## Arrhenius prefactor of vacancy self-diffusion in the diamond lattice

### Premises and conventions

A crystal with the diamond structure has cubic lattice parameter $a$. Its atoms move by exchange with single vacancies. The derivation uses these premises.

1. Vacancies are in thermal equilibrium at fixed temperature $T$ and zero external pressure. They are of one kind, with formation enthalpy $H_f$ and non-configurational formation entropy $S_f$, both independent of $T$.
2. Vacancies are dilute and do not interact. Results are taken to leading order in their site fraction $c_v$.
3. A vacancy exchanges with each of its four neighbours at the same rate $w$, whatever isotope sits there. The isotopes therefore differ only as labels.
4. Harmonic transition-state theory gives $w$, with a migration enthalpy $H_m$ independent of $T$.

The Boltzmann constant is $k$. The rate $w$ refers to exchange with one specified neighbour, and $c_v$ is the number of vacancies divided by the number of lattice sites. The tracer diffusivity $D$ is defined by Fick's law for a labelled isotope. For an isotropic medium the Einstein relation connects it with the displacement $\mathbf R(t)$ of a labelled atom:

$$D=\lim_{t\to\infty}\frac{\langle |\mathbf R(t)|^2\rangle}{6t}.$$

The cubic symmetry of the crystal makes the second-rank diffusion tensor isotropic, so this relation applies.

### Equilibrium vacancies

Let $N$ atoms and $n$ vacancies occupy $N+n$ sites. The part of the Gibbs energy that depends on $n$ is

$$G(n)=n(H_f-TS_f)-kT\ln\frac{(N+n)!}{N!\,n!}.$$

With Stirling's formula for large $N$ and $n$, the derivative is

$$\frac{dG}{dn}=H_f-TS_f-kT\ln\frac{N+n}{n}.$$

It increases with $n$, so its zero is the minimum of $G$:

$$c_v=\frac{n}{N+n}=\exp\!\left(\frac{S_f}{k}\right)\exp\!\left(-\frac{H_f}{kT}\right).$$

### Exchange rate and atomic jump rate

Let $\nu_i$ be the normal-mode frequencies of the crystal with the vacancy at rest, and $\nu'_j$ the real frequencies at the saddle point, which has one real mode fewer. Rigid translations are excluded from both sets. Vineyard's form of harmonic transition-state theory reads

$$w=\frac{\prod_i\nu_i}{\prod_j\nu'_j}\exp\!\left(-\frac{H_m}{kT}\right).$$

Choose a reference frequency $\nu_0$ and define the migration entropy by

$$S_m=k\ln\frac{\prod_i\nu_i}{\nu_0\prod_j\nu'_j}.$$

Then

$$w=\nu_0\exp\!\left(\frac{S_m}{k}\right)\exp\!\left(-\frac{H_m}{kT}\right).$$

A different choice of $\nu_0$ changes $S_m$ but leaves the product $\nu_0\exp(S_m/k)$ unchanged.

In unit time the $n$ vacancies make $4wn$ exchanges, and each exchange moves one atom. The mean jump rate per atom is therefore $\Gamma=4wn/N$. Since $n/N=c_v/(1-c_v)$, to leading order

$$\Gamma=4c_vw.$$

### Jump vectors

From a site of one sublattice, the vectors to the four neighbours are

$$\mathbf e_1=\tfrac a4(1,1,1),\quad \mathbf e_2=\tfrac a4(1,-1,-1),\quad \mathbf e_3=\tfrac a4(-1,1,-1),\quad \mathbf e_4=\tfrac a4(-1,-1,1).$$

On the other sublattice all four signs are reversed. Direct multiplication gives

$$d^2=|\mathbf e_i|^2=\frac{3a^2}{16},\qquad \mathbf e_i\cdot\mathbf e_j=-\frac{d^2}{3}\ (i\ne j),\qquad \sum_i\mathbf e_i=0.$$

### Memory between successive jumps

Just after a labelled atom has jumped by $\mathbf s_n$, the vacancy sits at $-\mathbf s_n$ relative to the atom. The average of the next jump $\mathbf s_{n+1}$ follows from the random walk of this vacancy.

Call the atom's present site $O$ and its neighbours $i=1,\dots,4$, at $\mathbf e_i$. The argument for the other sublattice is the same with reversed signs. The vacancy moves to each adjacent site with probability $1/4$. If it enters $O$ from neighbour $j$, the atom jumps by $\mathbf e_j$.

For a vacancy starting at $x\ne O$, let $\mathbf u(x)$ be the mean of the vector $\mathbf e_j$ through which it first enters $O$, with the value zero assigned to walks that never enter. Set $\mathbf u(O)=0$. Conditioning on the first step gives, for $x\ne O$,

$$\mathbf u(x)-\frac14\sum_{y\sim x}\mathbf u(y)=\frac14\sum_j\mathbf e_j\,\delta_{xj},$$

where $y\sim x$ denotes the neighbours of $x$. The equation also holds at $O$. Indeed, threefold symmetry about the bond to $i$ makes $\mathbf u(i)$ parallel to $\mathbf e_i$, and tetrahedral symmetry makes the factor equal for all $i$. The four values thus sum to zero.

Let $G(x,y)$ now denote the mean number of visits to $y$ by an unrestricted walk from $x$, including the starting instant. By Pólya's theorem this number is finite in three dimensions. The solution that vanishes at infinity is

$$\mathbf u(x)=\frac14\sum_j\mathbf e_j\,G(x,j).$$

It is unique: the difference of two such solutions equals its neighbour average everywhere and vanishes at infinity, so the maximum principle makes it zero.

Write $G_0$, $g$ and $G_1$ for $G$ between identical sites, nearest neighbours and second neighbours. Any two different neighbours of $O$ are second neighbours of each other. Using $\sum_{j\ne i}\mathbf e_j=-\mathbf e_i$,

$$\mathbf u(i)=\frac{G_0-G_1}{4}\,\mathbf e_i.$$

Two first-step equations fix the difference. A walk from $i$ counts its start at $i$ and then proceeds from a nearest neighbour. A walk from $O$ proceeds to $i$ or to one of the three other neighbours. Hence

$$G_0=1+g,\qquad g=\frac{G_0+3G_1}{4}.$$

Eliminating $g$ gives $G_0-G_1=4/3$, and thus $\mathbf u(i)=\mathbf e_i/3$.

If the vacancy never returns, a different vacancy causes the next jump. In the dilute limit it arrives through the four neighbours with equal probability, independently of the earlier jumps, and contributes a zero mean. With $\mathbf e_i=-\mathbf s_n$,

$$\langle\mathbf s_{n+1}\mid\text{earlier jumps and their times}\rangle=-\frac{\mathbf s_n}{3}.$$

Let $q$ be the total probability that the next jump reverses the last one. By symmetry each other direction has probability $(1-q)/3$. The mean just found requires $q-(1-q)/3=1/3$, so $q=1/2$, and each other direction has probability $1/6$.

### Correlation factor

Let $\mathbf R_n$ be the displacement after $n$ jumps, and define $\mathbf M_n=\mathbf R_n-\mathbf s_n/4$ for $n\ge1$. Its increment is

$$\mathbf m_n=\mathbf M_{n+1}-\mathbf M_n=\frac34\mathbf s_{n+1}+\frac14\mathbf s_n.$$

Given the history up to jump $n$, the mean of $\mathbf m_n$ is $-\mathbf s_n/4+\mathbf s_n/4=0$. Its conditional mean square is

$$\langle|\mathbf m_n|^2\rangle=d^2\left(\frac9{16}+\frac1{16}-\frac38\cdot\frac13\right)=\frac{d^2}{2}.$$

Let $\mathcal N(t)$ be the number of jumps up to time $t$, and let $\tau=\mathcal N(t)+1$ label the first jump after $t$. Whether $n<\tau$ is known from the history up to jump $n$. In $\langle|\mathbf M_\tau-\mathbf M_1|^2\rangle$ the cross terms therefore vanish, and each increment that occurs contributes $d^2/2$:

$$\langle|\mathbf M_\tau-\mathbf M_1|^2\rangle=\frac{d^2}{2}\langle\tau-1\rangle=\frac{d^2}{2}\Gamma t.$$

Since $\mathbf R(t)=\mathbf R_\tau-\mathbf s_\tau$ and $\mathbf R_1=\mathbf s_1$,

$$\mathbf R(t)-(\mathbf M_\tau-\mathbf M_1)=\frac34(\mathbf s_1-\mathbf s_\tau).$$

The length of this vector is at most $3d/2$. By the Cauchy–Schwarz inequality it changes the mean square by at most a term of order $\sqrt t$, which drops out after division by $t\to\infty$. Therefore

$$\lim_{t\to\infty}\frac{\langle|\mathbf R(t)|^2\rangle}{t}=f\,\Gamma d^2,\qquad f=\frac12.$$

For uncorrelated jumps the factor $f$ would be 1.

### Diffusivity and prefactor

The Einstein relation, with $\Gamma=4c_vw$ and $d^2=3a^2/16$, gives

$$D=\frac{f\,\Gamma d^2}{6}=\frac16\cdot\frac12\cdot4c_vw\cdot\frac{3a^2}{16}=\frac{a^2}{16}\,c_vw.$$

Inserting $c_v$ and $w$ yields

$$\boxed{D=D_0\exp\!\left(-\frac{H_f+H_m}{kT}\right),\qquad D_0=\frac{a^2\nu_0}{16}\exp\!\left(\frac{S_f+S_m}{k}\right)}$$

The activation enthalpy is the sum of the formation and migration enthalpies because the jump rate of an atom contains the product $c_vw$.

### Illustration: an isotope multilayer annealed at 1173 K

Consider a model silicon multilayer whose isotope fraction varies along $x$ with period $\lambda$ = 20 nm. It is annealed for 36000 s. In the long-wavelength limit the fraction obeys Fick's second law, and its fundamental Fourier component is proportional to

$$\cos\!\left(\frac{2\pi x}{\lambda}\right)\exp\!\left(-\frac{4\pi^2Dt}{\lambda^2}\right).$$

Substitution confirms this: the time derivative and $D$ times the second space derivative both multiply the component by $-4\pi^2D/\lambda^2$.

The reference frequency is chosen as $\nu_0=k\Theta/h$, where $h$ is the Planck constant and $\Theta$ = 645 K is the Debye temperature of silicon (compiled value, Råsander 2015). This gives $\nu_0$ = 1.34 × 10¹³ s⁻¹. The other parameters are assumed:

| Assumed parameter | Value |
|---|---|
| $a$ | 0.54 nm |
| $H_f$ | 4 eV |
| $H_m$ | 0.5 eV |
| $S_f/k$ | 8 |
| $S_m/k$ | 1 |

The formulas above then give:

| Result of the model | Value |
|---|---|
| vacancy site fraction $c_v$ | 1.94 × 10⁻¹⁴ |
| prefactor $D_0$ | 19.8 cm² s⁻¹ |
| diffusivity $D$ | 9.19 × 10⁻¹⁹ cm² s⁻¹ |
| mean number of jumps per atom, $\Gamma t$ | 726 |
| remaining fraction of the fundamental amplitude | 0.721 |

The vacancy fraction is small compared with 1, as the dilute limit requires. The anneal leaves 72.1 percent of the initial fundamental amplitude in this model multilayer.

The remaining fraction of the fundamental amplitude falls from nearly 1 to nearly 0 as the annealing temperature rises, and a longer period shifts this fall to higher temperature. The curves are calculated for periods $\lambda$ of 10 nm, 20 nm and 40 nm, with the annealing time fixed at 36000 s and the other parameters as in the table of assumed values. The vertical line marks the annealing temperature of the example, 1173 K.

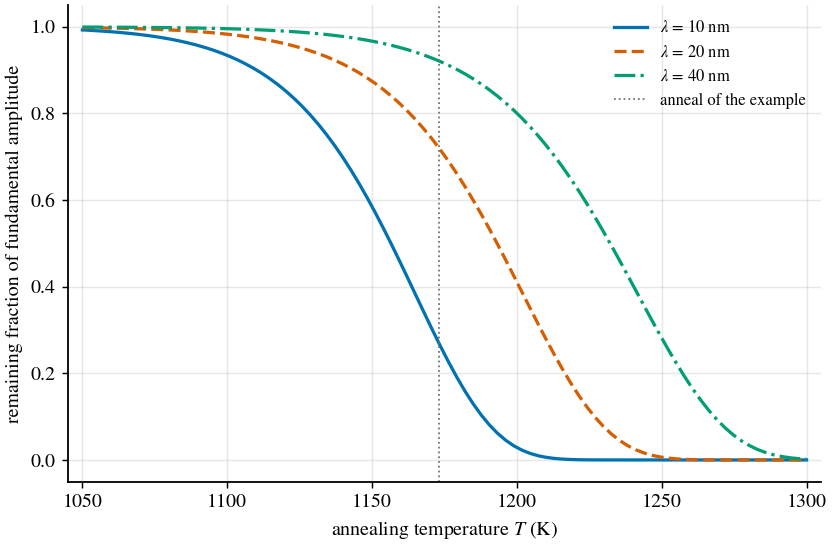

